\section*{Wagon-wheel amplification of undercut}

\textbf{Problem.} A mask wedge of full angle $e$ lies on a silicon surface and is undercut at the lateral rates $u_1$ and $u_2$ on its two sides. (a) Relate the lateral rate to the normal rate of the etched wall. (b) Find where the two receding sides meet. (c) Give a condition under which this point is the tip of the remaining support. (d) Find the radius out to which the support is lost, and its form for small $e$. (e) Show how a fan of such wedges locates a $\langle 110\rangle$ direction. (f) Evaluate the result for wedges of $0.1^\circ$.

\subsection*{Premises and conventions}

Angles are in radians unless a degree sign is written. The \emph{support} is the part of the mask plane in which the mask still touches silicon. Etching starts at $t=0$.

\begin{enumerate}
\item[P1.] The mask is flat, rigid and not etched. It is a wedge of unlimited length with a sharp apex and a full angle $0<e<\pi/2$.

\item[P2.] The wall below a straight mask edge is a plane. It keeps its inclination $g$ to the surface, with $0<g<\pi$, and advances parallel to itself at a constant normal rate $v$. Its \emph{trace}, the line in which it cuts the mask plane, starts at the mask edge. The lateral rate $u$ is the speed of the trace, measured in the mask plane at right angles to the trace. It is a positive function $u(\mathbf m)$ of the unit normal $\mathbf m$ of the trace, which points into the support, and it is independent of position and time.

\item[P3.] At the convex apex, a trace starts for every direction $\mathbf m$ between the normals of the two sides. The support at time $t$ consists of the points that none of these traces, the two sides included, has passed. This is the Wulff--Jaccodine construction for a convex corner.

\item[P4.] There is a constant $K$ such that the lateral rates of two directions that differ by an angle $\psi$ differ by at most $K\psi$.
\end{enumerate}

The origin is at the apex of the mask, and the $x$ axis runs along the bisector into the wedge. We abbreviate
\begin{equation}
s=\sin\frac e2,\qquad c=\cos\frac e2,\qquad 2sc=\sin e,\qquad c^2-s^2=\cos e .
\end{equation}
Side 1 lies at the polar angle $+e/2$ and side 2 at $-e/2$. Their unit directions $\mathbf a_i$ and inward unit normals $\mathbf m_i$ are
\begin{equation}
\mathbf a_1=(c,s),\quad \mathbf m_1=(s,-c),\qquad
\mathbf a_2=(c,-s),\quad \mathbf m_2=(s,c).
\label{eq:vectors}
\end{equation}
The mask is the set $W$ of points $\mathbf r=(x,y)$ with $\mathbf m_1\cdot\mathbf r\ge0$ and $\mathbf m_2\cdot\mathbf r\ge0$, and $u_i=u(\mathbf m_i)$.

\subsection*{(a) Lateral rate and normal rate}

Take a section perpendicular to one mask edge. Let $\xi$ be the horizontal distance from the edge, positive under the mask, and let $z$ be the depth. Count $g$ so that for $g<\pi/2$ the wall descends away from the mask into the opening. The unit normal of the wall that points into the solid then has the components $(\sin g,\cos g)$ in $(\xi,z)$. By P2 the wall passes through $\xi=z=0$ at $t=0$ and has moved a distance $vt$ along this normal at time $t$, so its equation is
\begin{equation}
\xi\sin g+z\cos g=vt .
\end{equation}
Setting $z=0$ gives the trace, $\xi=vt/\sin g$. By the definition of the lateral rate this equals $ut$. Hence
\begin{equation}
\boxed{v=u\sin g .}
\label{eq:normal}
\end{equation}
The two rates coincide for a vertical wall. For any other inclination the lateral rate is the larger one.

\subsection*{(b) Meeting point of the two sides}

The distance of a point of $W$ from side $i$ of the mask is $\mathbf m_i\cdot\mathbf r$. At time $t$ the trace of that side has moved inward by $u_it$, so the points that neither side has passed obey
\begin{equation}
sx-cy\ge u_1t,\qquad sx+cy\ge u_2t .
\label{eq:halfplanes}
\end{equation}
The traces meet at the point $\mathbf P=(X,Y)$ where both relations are equalities. The determinant of this linear system is $2sc=\sin e\neq0$, so the point is unique. Adding the two equations gives $2sX=(u_1+u_2)t$, and subtracting the first from the second gives $2cY=(u_2-u_1)t$. Therefore
\begin{equation}
X=\frac{(u_1+u_2)\,t}{2\sin(e/2)},\qquad
Y=\frac{(u_2-u_1)\,t}{2\cos(e/2)} .
\label{eq:tip}
\end{equation}
The sum of the rates sets the retreat along the bisector. Their difference shifts the point sideways, towards the slower side.

Since $\mathbf m_i\cdot\mathbf P=u_it$, the inequalities \eqref{eq:halfplanes} can be written $\mathbf m_i\cdot(\mathbf r-\mathbf P)\ge0$. The region they describe is thus the original wedge translated by $\mathbf P$: its points are $\mathbf P+\mathbf q$ with $\mathbf q$ in $W$.

\subsection*{(c) Survival of the sharp tip}

By P3 the support must also satisfy $\mathbf m\cdot\mathbf r\ge u(\mathbf m)t$ for every intermediate direction $\mathbf m$. From \eqref{eq:vectors}, $\mathbf m_1\cdot\mathbf m_2=-\cos e$, so the two side normals enclose the angle $\pi-e$. This is less than $\pi$, and each intermediate $\mathbf m$ is therefore a combination of $\mathbf m_1$ and $\mathbf m_2$ with non-negative coefficients. It follows that $\mathbf m\cdot\mathbf q\ge0$ for all $\mathbf q$ in $W$, so that over the translated wedge $\mathbf m\cdot\mathbf r$ is smallest at $\mathbf P$. The translated wedge is the support precisely when
\begin{equation}
\mathbf m\cdot\mathbf P\ge u(\mathbf m)\,t
\quad\text{for all intermediate }\mathbf m .
\label{eq:survive}
\end{equation}
If this fails for some direction, the corresponding trace has passed $\mathbf P$ and has cut off the tip.

To turn \eqref{eq:survive} into a condition on the parameters, consider the half of the directions that is nearer to $\mathbf m_1$:
\begin{equation}
\mathbf m=\mathbf m_1\cos\psi+\mathbf a_1\sin\psi,\qquad
0\le\psi\le\frac{\pi-e}{2}.
\end{equation}
With \eqref{eq:tip},
\begin{equation}
\frac{\mathbf m\cdot\mathbf P}{t}=u_1\cos\psi+w_1\sin\psi,\qquad
w_1=\frac{cX+sY}{t}=\frac{u_2+u_1\cos e}{\sin e}.
\end{equation}
On $[0,\pi/2]$ the sine and the cosine are concave and lie above their chords: $\sin\psi\ge2\psi/\pi$ and $\cos\psi\ge1-2\psi/\pi$. Both $u_1$ and $w_1$ are positive, so
\begin{equation}
\frac{\mathbf m\cdot\mathbf P}{t}\ge u_1+\frac{2\psi}{\pi}\,(w_1-u_1).
\end{equation}
By P4, $u(\mathbf m)\le u_1+K\psi$. Condition \eqref{eq:survive} therefore holds on this half if $w_1-u_1\ge\pi K/2$. Now $u_2\ge u_2\cos e$ gives $w_1\ge(u_1+u_2)\cot e$, and $u_1\le u_1+u_2$. It is thus sufficient that
\begin{equation}
(u_1+u_2)(\cot e-1)\ge\frac{\pi K}{2}.
\label{eq:sufficient}
\end{equation}
This condition is symmetric in the two sides, so it covers the other half of the directions as well. By P2 and P4 the function $u$ is positive and continuous on the circle of directions and has a positive minimum. Since $\cot e$ grows without bound as $e\to0$, condition \eqref{eq:sufficient} is met by every sufficiently narrow wedge. It is taken as a premise from here on.

\subsection*{(d) Radius of the lost support}

The point $\mathbf P$ lies in $W$, because $\mathbf m_i\cdot\mathbf P=u_it\ge0$. Two vectors in $W$ enclose an angle of at most $e<\pi/2$, so $\mathbf P\cdot\mathbf q\ge0$ and
\begin{equation}
|\mathbf P+\mathbf q|^2=|\mathbf P|^2+2\,\mathbf P\cdot\mathbf q+|\mathbf q|^2\ge|\mathbf P|^2 .
\end{equation}
The tip is therefore the supported point nearest to the apex, and the mask has no support inside the radius $R=|\mathbf P|$. From \eqref{eq:tip},
\begin{equation}
R^2=\frac{(u_1+u_2)^2c^2+(u_2-u_1)^2s^2}{4s^2c^2}\,t^2 .
\end{equation}
Expanding the squares turns the numerator into $(u_1^2+u_2^2)(c^2+s^2)+2u_1u_2(c^2-s^2)$, which gives
\begin{equation}
\boxed{R=\frac{t}{\sin e}\sqrt{u_1^2+u_2^2+2u_1u_2\cos e}\,.}
\label{eq:radius}
\end{equation}
For equal rates $u_1=u_2=u$, equation \eqref{eq:tip} gives $Y=0$ and $R=X$. With no expansion in $e$,
\begin{equation}
\boxed{R=\frac{ut}{\sin(e/2)} .}
\label{eq:equal}
\end{equation}

For unequal rates define
\begin{equation}
R_0=\frac{(u_1+u_2)\,t}{e},\qquad
\delta=\frac{u_2-u_1}{u_1+u_2},\qquad |\delta|<1 .
\end{equation}
Equation \eqref{eq:tip} gives $Y/X=\delta\tan(e/2)$ and $X/R_0=(e/2)/\sin(e/2)$, so that
\begin{equation}
\frac{R}{R_0}=\frac{e/2}{\sin(e/2)}\sqrt{1+\delta^2\tan^2\frac e2}\, .
\label{eq:ratio}
\end{equation}
The first factor has the expansion $1+e^2/24+O(e^4)$ and the second $1+\delta^2e^2/8+O(e^4)$. Their product yields the small-angle result
\begin{equation}
\boxed{R=\frac{(u_1+u_2)\,t}{e}\left[1+\frac{1+3\delta^2}{24}\,e^2+O(e^4)\right].}
\label{eq:small}
\end{equation}
The error of the leading term can also be bounded at finite $e$. In \eqref{eq:ratio} the first factor exceeds 1, and the square root lies between 1 and $\sqrt{1+\tan^2(e/2)}=1/c$. Hence
\begin{equation}
1<\frac{R}{R_0}<\frac{e}{\sin e}.
\label{eq:bound}
\end{equation}

The \emph{amplification} $M$ is the axial retreat divided by the mean undercut $(u_1+u_2)t/2$ of the two sides. By \eqref{eq:tip},
\begin{equation}
M=\frac{1}{\sin(e/2)}=\frac2e\left[1+O(e^2)\right].
\label{eq:gain}
\end{equation}
It is fixed by the mask angle and is independent of the rates and of the time.

\subsection*{(e) Locating a $\langle110\rangle$ direction with a fan}

Take a cubic crystal with a $(001)$ surface, and assume that the wall below an edge along $\langle110\rangle$ is a $\{111\}$ plane descending into the opening. The plane $(111)$ cuts the surface along $[1\bar10]$, because this direction is perpendicular to both $[111]$ and $[001]$. The scalar product of the two unit normals gives the inclination $g_0$:
\begin{equation}
\cos g_0=\frac1{\sqrt3},\qquad \sin g_0=\sqrt{\frac23}.
\label{eq:g0}
\end{equation}
For an edge turned by a small angle $\theta$ from $\langle110\rangle$, assume the model law
\begin{equation}
u(\theta)=u_0+k|\theta|,\qquad u_0=\frac{v_0}{\sin g_0},\qquad 0<k\le K,
\label{eq:law}
\end{equation}
where $v_0$ is the normal rate of the $\{111\}$ wall and \eqref{eq:normal} has been used. The law is assumed for both sides of a wedge and over all edge directions in the fan.

The fan consists of identical wedges with a common apex, each of which obeys P1--P4 independently of its neighbours. Their axes lie at the angles $jp$, with integer $j$ and a pitch $p>e$. Let $\langle110\rangle$ lie at the unknown angle $\alpha$. The axis of wedge $j$ is then misaligned by $\varphi_j=jp-\alpha$, and its sides have the rates
\begin{equation}
u_1=u_0+k\left|\varphi_j+\frac e2\right|,\qquad
u_2=u_0+k\left|\varphi_j-\frac e2\right| .
\label{eq:sides}
\end{equation}
If $|\varphi_j|\ge e/2$, the two arguments do not differ in sign and their moduli add to $2|\varphi_j|$. Otherwise they have opposite signs and their moduli add to $e$. Substitution in \eqref{eq:tip} gives the axial retreat of wedge $j$:
\begin{equation}
X_j=A+B\max\left(|\varphi_j|,\frac e2\right),\qquad A=Mu_0t,\qquad B=Mkt .
\label{eq:fan}
\end{equation}
As a function of misalignment, the retreat is a V with a flat bottom of width $e$. Since $p>e$, at most one wedge lies on the flat bottom. The wedge with the least retreat is therefore one whose axis is nearest to $\langle110\rangle$. Number it $j=0$, so that $|\alpha|\le p/2$.

All other wedges then have $|\varphi_j|\ge p/2>e/2$ and lie on the flanks of the V:
\begin{equation}
X_{-1}=A+B(p+\alpha),\quad X_1=A+B(p-\alpha),\quad X_2=A+B(2p-\alpha).
\end{equation}
Form the differences $N=X_{-1}-X_1=2B\alpha$ and $D=X_2-X_1=Bp$. Their quotient is free of $A$ and $B$, and
\begin{equation}
\boxed{\alpha=\frac p2\,\frac ND=\frac p2\,\frac{X_{-1}-X_1}{X_2-X_1}.}
\label{eq:alpha}
\end{equation}
The direction is found without knowledge of the rates or of the etch time. The same three lengths give $A=(X_{-1}+X_1)/2-D$, and with \eqref{eq:law} and \eqref{eq:fan} the normal facet rate is
\begin{equation}
v_0=\frac{\sin g_0}{Mt}\left(\frac{X_{-1}+X_1}{2}-D\right).
\label{eq:v0}
\end{equation}

Suppose that each length is read with an error of at most $\eta<D/2$. The errors $\Delta N$ and $\Delta D$ of the differences are then at most $2\eta$ in magnitude. Subtracting the true quotient from the perturbed one gives
\begin{equation}
\Delta\alpha=\frac p2\,\frac{\Delta N-(N/D)\,\Delta D}{D+\Delta D}.
\end{equation}
With $N/D=2\alpha/p$ and the triangle inequality,
\begin{equation}
|\Delta\alpha|\le\frac{\eta\,(p+2|\alpha|)}{D-2\eta}.
\label{eq:error}
\end{equation}

\subsection*{(f) Numerical illustration}

The fan has wedges of $e=0.1^\circ$ at a pitch of $p=0.2^\circ$ and is etched for $t=1800$~s. The assumed parameters of the model are $v_0=0.2$~nm/s, $k=20$~nm/s per radian, $K=40$~nm/s per radian, a misalignment $\alpha=0.07^\circ$ and a reading error $\eta=5~\mu$m. The results below are those of this model.

Equations \eqref{eq:g0} and \eqref{eq:law} give $g_0=54.74^\circ$ and $u_0=0.245$~nm/s, so an edge along $\langle110\rangle$ is undercut by $u_0t=441$~nm. Every wedge has $u_1+u_2\ge2u_0$. The left side of \eqref{eq:sufficient} is therefore at least 280~nm/s, which exceeds the right side, 62.8~nm/s, and all tips stay sharp.

The amplification \eqref{eq:gain} is $M=1146$. It gives $A=505~\mu$m and a slope $B$ of $720~\mu$m per degree. Equations \eqref{eq:sides} and \eqref{eq:tip} give the following undercuts and retreats.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$j$ & $\varphi_j$ (degrees) & $u_1t$ (nm) & $u_2t$ (nm) & $X_j$ ($\mu$m)\\
\hline
$-2$ & $-0.47$ & 704.8 & 767.6 & 843.6\\
$-1$ & $-0.27$ & 579.1 & 642.0 & 699.6\\
$0$ & $-0.07$ & 453.5 & 516.3 & 555.6\\
$1$ & $0.13$ & 554.0 & 491.2 & 598.8\\
$2$ & $0.33$ & 679.7 & 616.8 & 742.8\\
\hline
\end{tabular}
\end{center}

Wedge 0 retreats least. Its tip lies $Y=31.4$~nm off the bisector, and the small-angle formula gives $R_0=555.6~\mu$m. The radius \eqref{eq:radius} exceeds this by 0.129 parts per million, within the bound of 0.508 parts per million set by \eqref{eq:bound}.

A flat bottom of width $e=0.1^\circ$ cuts off the V at $A+Be/2=541~\mu$m, so that even a perfectly aligned wedge retreats by more than $A$. The figure shows the retreat \eqref{eq:fan} against the misalignment for $t=1800$~s, with the five wedges of the table as points, from $j=-2$ on the left to $j=2$ on the right. Wedges 1 and 2 lie on the same flank and fix its slope $B$, while wedge $-1$ on the opposite flank lies higher than wedge 1 by $N=2B\alpha$.

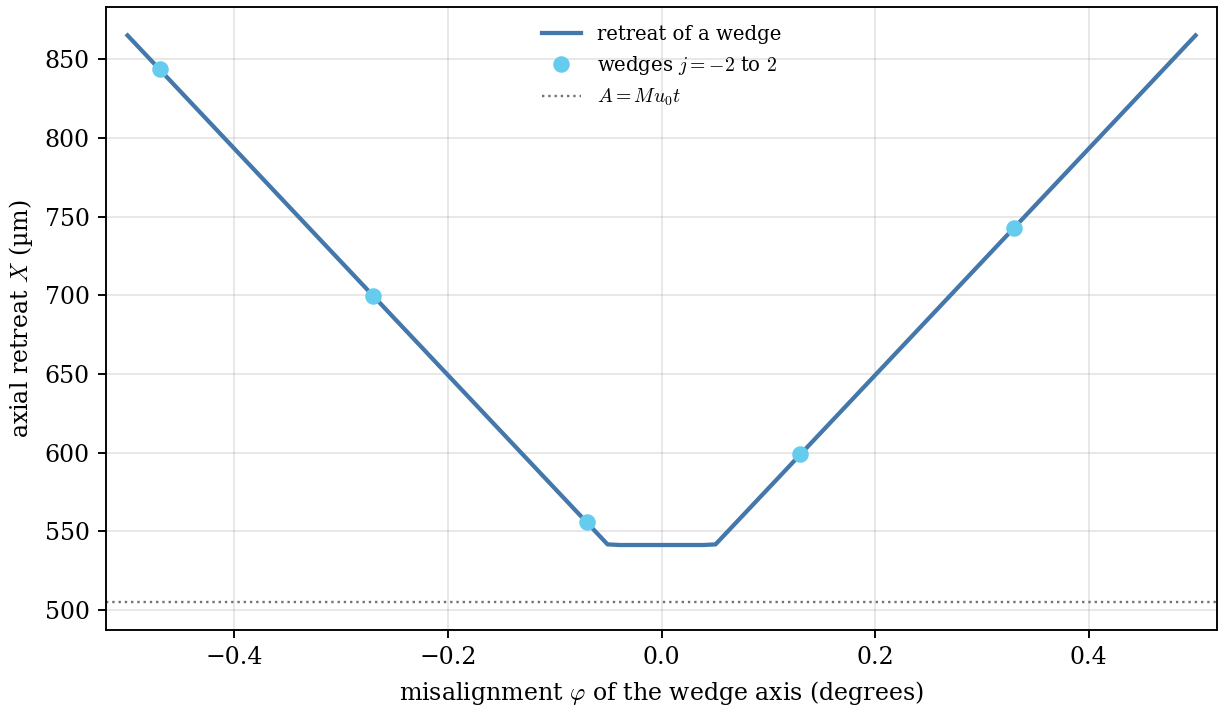

From wedge 1 to wedge 2 the undercut of each side grows by $kpt=126$~nm, which the fan turns into a difference in retreat of $D=144.0~\mu$m. With $N=100.8~\mu$m, equation \eqref{eq:alpha} returns $\alpha=0.070^\circ$, and \eqref{eq:v0} returns $v_0=0.200$~nm/s. By \eqref{eq:error}, reading the three lengths to within $5~\mu$m locates the $\langle110\rangle$ direction to within $0.013^\circ$, which is less than the wedge angle of $0.1^\circ$.